Self-limitation of thermal donors by their own electrons

A thermal donor is a cluster of oxygen atoms that gives electrons to the silicon crystal. Those electrons act back on the equilibrium that formed the cluster. This guide derives the strength of that feedback twice and then applies it to a model of heavily boron-doped silicon at 450 °C. At each line marked "Predict", cover what follows and commit to an answer.

1. THE CLAIM AND ITS SYMBOLS

All concentrations are numbers per volume at the anneal temperature T.

[Oi]: interstitial oxygen that remains dissolved beside the clusters
N: thermal donors (N_TD), each made of m oxygen atoms
N_A: ionised boron acceptors, a fixed number
n, p: free electrons and holes
n_i: intrinsic carrier concentration, defined by np = n_i²

If clusters and dissolved oxygen are in equilibrium and nearly all donors are doubly ionised, then

N n² = K(T) [Oi]^m.   (1)

The response of N to oxygen at fixed T and N_A is measured by the local exponent s = d ln N / d ln[Oi]. The claim is

s = m / [1 + 4N/(n + p)].   (2)

Two limits follow from it:

• Electrons set by the background, 4N ≪ n + p: N ∝ [Oi]^m. A crystal with n near n_i and few donors belongs here.
• Electrons supplied by the donors, n ≈ 2N with p ≪ n: N ∝ [Oi]^(m/3).

Predict: boron lowers n. Does it raise or lower the equilibrium number of donors at a given [Oi]?

It raises it. By (1), N varies as 1/n² at fixed [Oi] and T.

2. ROUTE ONE: MASS ACTION AND CHARGE BALANCE

Step 1. Form the neutral cluster.

The reaction m Oi ⇌ D⁰ has the mass-action law

[D⁰] = K₁ [Oi]^m.

Step 2. Ionise it.

Predict: which power of n appears when one cluster releases two electrons?

The reaction D⁰ ⇌ D²⁺ + 2e⁻ gives the second power:

[D²⁺] n² = K₂ [D⁰].

Nearly all donors are doubly ionised, so N = [D²⁺]. Inserting the first law into the second gives N n² = K₁K₂ [Oi]^m. This is (1) with K = K₁K₂. Write Q = K[Oi]^m for its right-hand side.

Step 3. Balance the charge.

Each donor carries two positive charges, so

n + N_A = p + 2N.   (3)

With p = n_i²/n and N = Q/n², multiplication by n² gives

n³ + N_A n² − n_i² n − 2Q = 0.   (4)

The coefficients change sign once, so by Descartes' rule there is one positive root. The electron concentration is therefore fixed by Q, N_A and n_i.

Step 4. Turn the problem round.

Solving the cubic for n is laborious. Predict: which variable makes the algebra quadratic?

Take N as the independent variable. Equation (3) becomes n − n_i²/n = 2N − N_A, whose positive solution is

n(N) = ½ {2N − N_A + √[(2N − N_A)² + 4n_i²]}.   (5)

The square root equals n + p, because (n + p)² = (n − p)² + 4np.

Step 5. Differentiate.

From (5),

dn/dN = 1 + (2N − N_A)/(n + p) = 1 + (n − p)/(n + p) = 2n/(n + p).

Since ln Q = ln N + 2 ln n,

d ln Q / d ln N = 1 + 2(N/n)(dn/dN) = 1 + 4N/(n + p).

At fixed temperature d ln Q = m d ln[Oi]. Dividing m by the last result gives (2).

Step 6. Take the limits.

Predict: what happens to n in (5) as N tends to zero?

It tends to a constant set by the boron:

n_b = ½ [√(N_A² + 4n_i²) − N_A].   (6)

Hence N → K[Oi]^m / n_b², and the exponent is m. Without acceptors n_b = n_i. For N_A ≫ n_i, n_b tends to n_i²/N_A, so boron multiplies the dilute donor concentration by (N_A/n_i)² relative to the undoped crystal.

In the opposite limit N is much larger than both N_A and n_i. Then (5) gives n → 2N, and (1) becomes 4N³ = K[Oi]^m:

N = (K[Oi]^m / 4)^(1/3).   (7)

The exponent is m/3. One power of N counts the donors, and the other two enter through n².

3. ROUTE TWO: THE MINIMUM OF A FREE ENERGY

This route uses no reaction equation and no neutral cluster. It asks which n, p and N minimise the free energy of a neutral crystal in contact with dissolved oxygen of fixed chemical potential.

Step 1. Write the free energy.

Let k be Boltzmann's constant, E_c and E_v the band edges, and N_c and N_v the effective densities of states. Let N_s be the density of places for clusters, and ε the free energy of one D²⁺ cluster without its released electrons. For dilute, ideal species the free energy per volume, less the oxygen supplied by the reservoir, is

f = nE_c + kT n[ln(n/N_c) − 1]
 − pE_v + kT p[ln(p/N_v) − 1]
 + N(ε − mμ_O) + kT N[ln(N/N_s) − 1].

Here μ_O = μ° + kT ln([Oi]/c°), with c° a reference concentration.

Step 2. Choose the energy zero.

Neutrality makes p + 2N − n − N_A vanish, so E_i times this sum can be added to f. Choose E_i as the intrinsic level, for which

N_c exp[−(E_c − E_i)/kT] = N_v exp[−(E_i − E_v)/kT] = n_i.

Apart from a constant, f/kT becomes

φ = n[ln(n/n_i) − 1] + p[ln(p/n_i) − 1] + N[ln(N/N₀) − 1],   (8)

N₀ = N_s exp[(mμ_O − ε − 2E_i)/kT].

Predict: how does N₀ depend on dissolved oxygen?

The factor exp(mμ_O/kT) is proportional to [Oi]^m, so N₀ ∝ [Oi]^m at fixed temperature.

Step 3. Minimise under neutrality.

Introduce a multiplier u and make

φ − u(n − p − 2N + N_A)

stationary. The three derivatives give

ln(n/n_i) = u,  ln(p/n_i) = −u,  ln(N/N₀) = −2u.   (9)

Predict: which combination of N and n is free of u?

It is N n² = N₀ n_i². Since N₀ ∝ [Oi]^m, this is (1), with K = N₀n_i²/[Oi]^m. The quantity N₀ is now identified as the donor concentration that would hold at n = n_i. The second derivatives of φ are 1/n, 1/p and 1/N, all positive. The function is strictly convex and the constraint is linear, so the stationary point is the unique minimum.

Step 4. Reduce the problem to one variable.

Insert (9) into the function of Step 3. It becomes −Ψ(u), where

Ψ(u) = n_i e^u + n_i e^(−u) + N₀ e^(−2u) + N_A u.   (10)

Its derivative is n − p − 2N + N_A, so neutrality is the condition Ψ′ = 0. Its second derivative is n + p + 4N, which is positive. The equilibrium is the minimum of Ψ, and kTu is the height of the Fermi level above E_i.

Step 5. Move the minimum.

Let λ = ln N₀. Predict: if λ increases, does the Fermi level rise or fall?

Differentiate Ψ′ = 0 with respect to λ. The explicit dependence contributes −2N, and the motion of u contributes Ψ″ du/dλ:

(n + p + 4N) du/dλ − 2N = 0,

du/dλ = 2N/(n + p + 4N).

The result is positive, so the Fermi level rises. Because ln N = λ − 2u,

d ln N/dλ = 1 − 4N/(n + p + 4N) = (n + p)/(n + p + 4N).

At fixed temperature dλ = m d ln[Oi], and (2) follows again. The subtracted term is the self-limitation: added donors raise u, and each unit of u costs two units of ln N.

Step 6. Take the limits.

For N₀ → 0 the donor term leaves Ψ. The minimum then obeys n − p + N_A = 0, which has the solution (6). The value of u is constant, so N = N₀e^(−2u) ∝ [Oi]^m.

For N₀ → ∞, u must grow without bound. If it stayed finite, 2N would diverge while n − p + N_A stayed finite, against neutrality. At large u the terms p and N_A are small beside n, so the minimum is that of n_i e^u + N₀e^(−2u):

e^(3u) = 2N₀/n_i,  N = n/2 = (N₀n_i²/4)^(1/3).

This is (7), with exponent m/3.

4. WHAT EACH ROUTE ASSUMES

Both routes assume:

• a uniform, neutral crystal at one temperature;
• one cluster size m, with no other species of varying concentration in its formation;
• dilute dissolved oxygen, with activity proportional to [Oi];
• non-degenerate carriers, so that np = n_i²;
• boron that acts as a fixed number of ionised acceptors;
• a number of neutral and singly ionised donors that is small beside N.

Route one further assumes that neutral clusters equilibrate with oxygen and that ionisation equilibrates with the free electrons. It takes K₁ and K₂ as given functions of temperature and needs no model of the energies.

Route two assumes ideal mixing entropies and additive free energies. It also assumes that the crystal can reach the minimum by exchanging oxygen, clusters and carriers. It needs no neutral intermediate.

Predict: can the m/3 law continue to arbitrarily high n?

The last shared premise prevents it. Step 2 of route one gives [D⁰]/[D²⁺] = n²/K₂, which grows with n. For D⁺ ⇌ D²⁺ + e⁻ with constant K₃, the ratio [D⁺]/[D²⁺] = n/K₃ also grows. The m/3 law therefore needs n well above N_A and n_i, yet well below √K₂ and K₃.

5. THE BORON-DOPED CRYSTAL

Take N_A = 10¹⁸ cm⁻³ at 450 °C. The model uses an assumed n_i = 5 × 10¹⁶ cm⁻³ and an assumed cluster size m = 4. It also uses an assumed N₀ = 10¹⁵ cm⁻³ at [Oi] = 10¹⁸ cm⁻³. The numbers below belong to this model.

Before donors form, (6) gives n_b = 2.49 × 10¹⁵ cm⁻³. The Fermi level lies 0.187 eV below E_i.

Predict: if n stayed at n_b, what would N be at [Oi] = 10¹⁸ cm⁻³?

It would be N₀(n_i/n_b)² = 4.02 × 10¹⁷ cm⁻³. The root of (4) gives N = 1.73 × 10¹⁷ cm⁻³ instead. The donors' electrons have removed holes and raised n to 3.80 × 10¹⁵ cm⁻³. The Fermi level now lies 0.161 eV below E_i. With N_A = 0 and the same dissolved oxygen, N would be 9.62 × 10¹⁴ cm⁻³.

Four roots of (4), with the exponent from (2):

[Oi] (cm⁻³) | N (cm⁻³) | n (cm⁻³) | s
2.5 × 10¹⁷ | 1.56 × 10¹⁵ | 2.50 × 10¹⁵ | 3.98
5 × 10¹⁷ | 2.29 × 10¹⁶ | 2.61 × 10¹⁵ | 3.65
10¹⁸ | 1.73 × 10¹⁷ | 3.80 × 10¹⁵ | 1.95
1.5 × 10¹⁸ | 3.08 × 10¹⁷ | 6.41 × 10¹⁵ | 0.974

The last exponent is below m/3 = 1.33. Predict: how can the feedback be stronger than in the limit n = 2N?

Let a = N_A/n_i. Neutrality gives 2N = N_A + 2n_i sinh u, and n + p = 2n_i cosh u. Hence

4N/(n + p) = (a + 2 sinh u)/cosh u.

The identity

(a² + 4) cosh²u − (a + 2 sinh u)² = (a sinh u − 2)²

has a non-negative right-hand side, so 4N/(n + p) ≤ √(a² + 4), and

s ≥ m / [1 + √(4 + (N_A/n_i)²)].   (11)

For N_A > 0 equality holds at sinh u = 2n_i/N_A, where 2N = N_A + 4n_i²/N_A. If N_A ≫ n_i, the donors have then just overcompensated the boron. In that case free carriers are few beside the donors, so a small relative change in N makes a large relative change in n. In the model the lowest exponent is 0.190.

For N_A = 0 the bound is m/3, approached as u → ∞. With N_A ≫ n_i, the exponent starts at m in the dilute limit, falls below m/3 near compensation and returns to m/3 when the donors far outnumber the acceptors.

How does the exponent travel from m to m/3 as donors accumulate, with and without boron? The plot shows s from (2) and (5) against N for N_A = 10¹⁸ cm⁻³ and for N_A = 0, with n_i = 5 × 10¹⁶ cm⁻³ and m = 4 held fixed. Without boron s falls steadily towards m/3, whereas with boron it drops into a deep minimum near 2N = N_A and then climbs back towards m/3 from below.

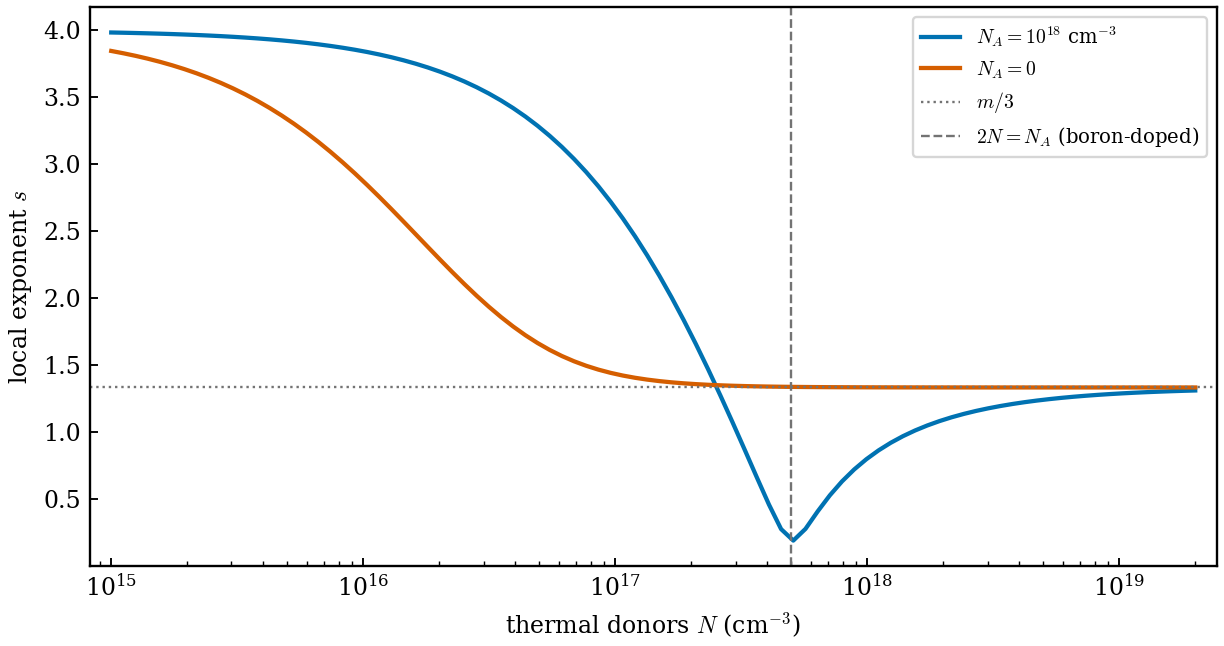

6. CHECK YOURSELF

Question 1. Dissolved oxygen doubles. By what factor does N grow in each limit of the model?

Answer. With the background in control, the factor is 2^m = 16. With the donors in control, it is 2^(m/3) = 2.52.

Question 2. How much oxygen, dissolved and clustered, does the model crystal hold at [Oi] = 10¹⁸ cm⁻³?

Answer. Each donor holds m atoms, so the total is [Oi] + mN = 1.69 × 10¹⁸ cm⁻³. If the total is fixed instead of [Oi], this sum must be solved together with (4).

Question 3. What is s when the donors exactly compensate the boron?

Answer. There 2N = N_A and n = p = n_i. Equation (2) gives s = m/(1 + N_A/n_i), which is 0.190 in the model.